# Choosing the width of a sampling density

Boron implanted into silicon is annealed, and we want the fraction $I$ of atoms that ends deeper than $d=700$ nm. The model has a Gaussian stopping profile (mean 300 nm, standard deviation 70 nm) and constant diffusivity in an infinite medium. It gives $I\approx4\times10^{-5}$, so we draw starting depths from a more useful density $q$ and reweight. Each draw then scores $I\,q^*/q$, where $q^*$ is the density of starting depths among the successful atoms. With relative variance $R$ per draw, a relative error $\varepsilon$ takes $N=R/\varepsilon^2$ draws. The centre and width of $q$ are ours to set.

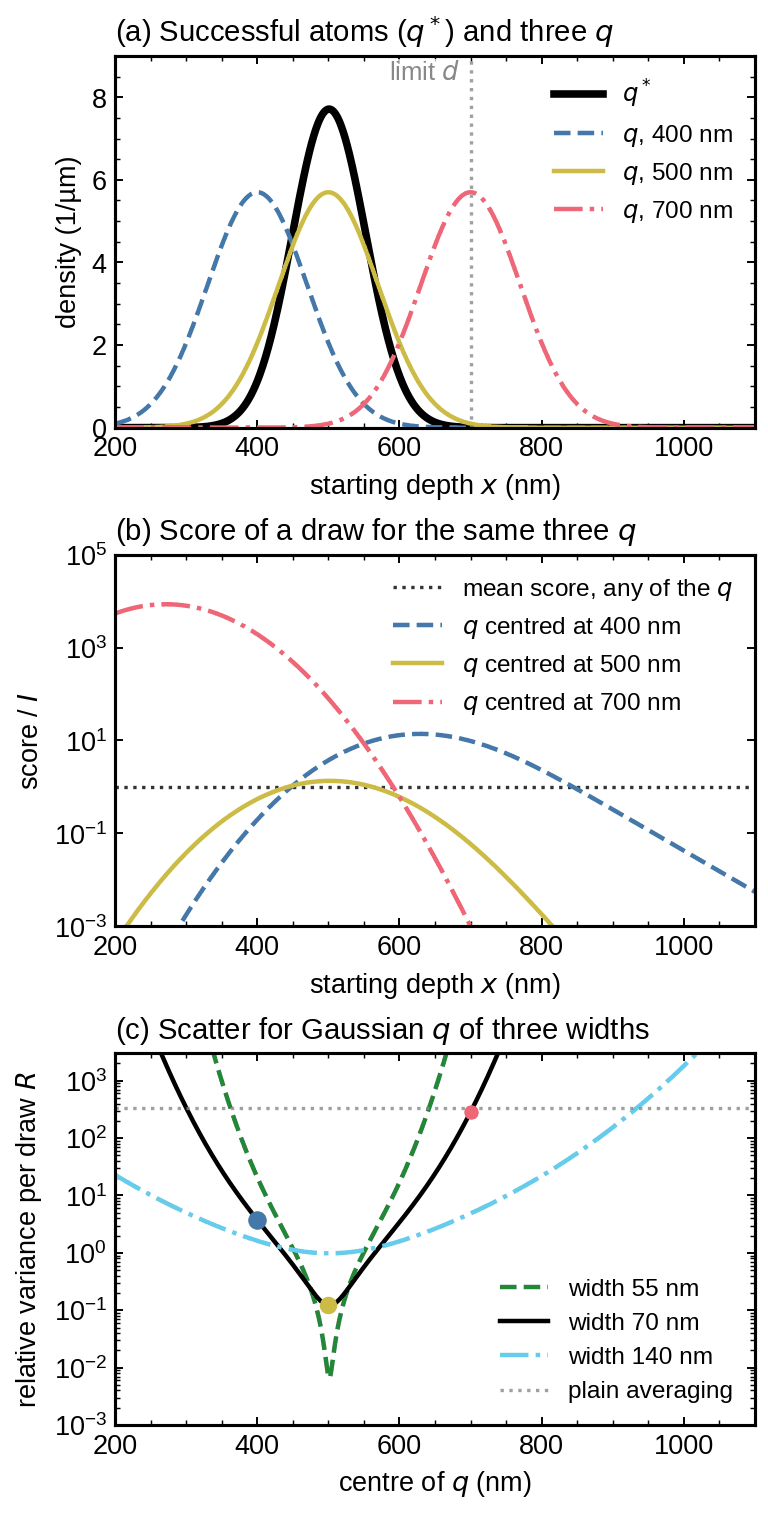

## Let the centring error set the width

Suppose a pilot calculation locates the peak of $q^*$ only to within ±100 nm, and the target is $\varepsilon=1\%$, so that $N=10^4R$. In panel (c), every curve rises away from its minimum, so the edge of the uncertainty range decides. Go to the blue dot at 400 nm, then drop to the light-blue curve. The dot's width costs nearly 40,000 draws; the wider density needs fewer than half as many.

This insurance has a price. Above the yellow dot, the same light-blue curve demands about eight times as many draws as the black one. The crossings of these two curves mark the centring error at which the wider choice starts to pay. The inner crossings, of green and black, show how accurately the peak must be known before 55 nm is worth choosing.

## A floor on the width

Narrowing cannot continue far below the green curve's 55 nm. Well beyond $d$, diffusive success is nearly certain, so $q^*$ falls off like the stopping profile. The integral of $q^{*2}/q$, which equals $1+R$, then diverges for any Gaussian $q$ narrower than $70/\sqrt2\approx49$ nm. If channelled ions add an exponential tail to the profile, every Gaussian $q$ fails this test, and $q$ needs a slower-falling tail of its own.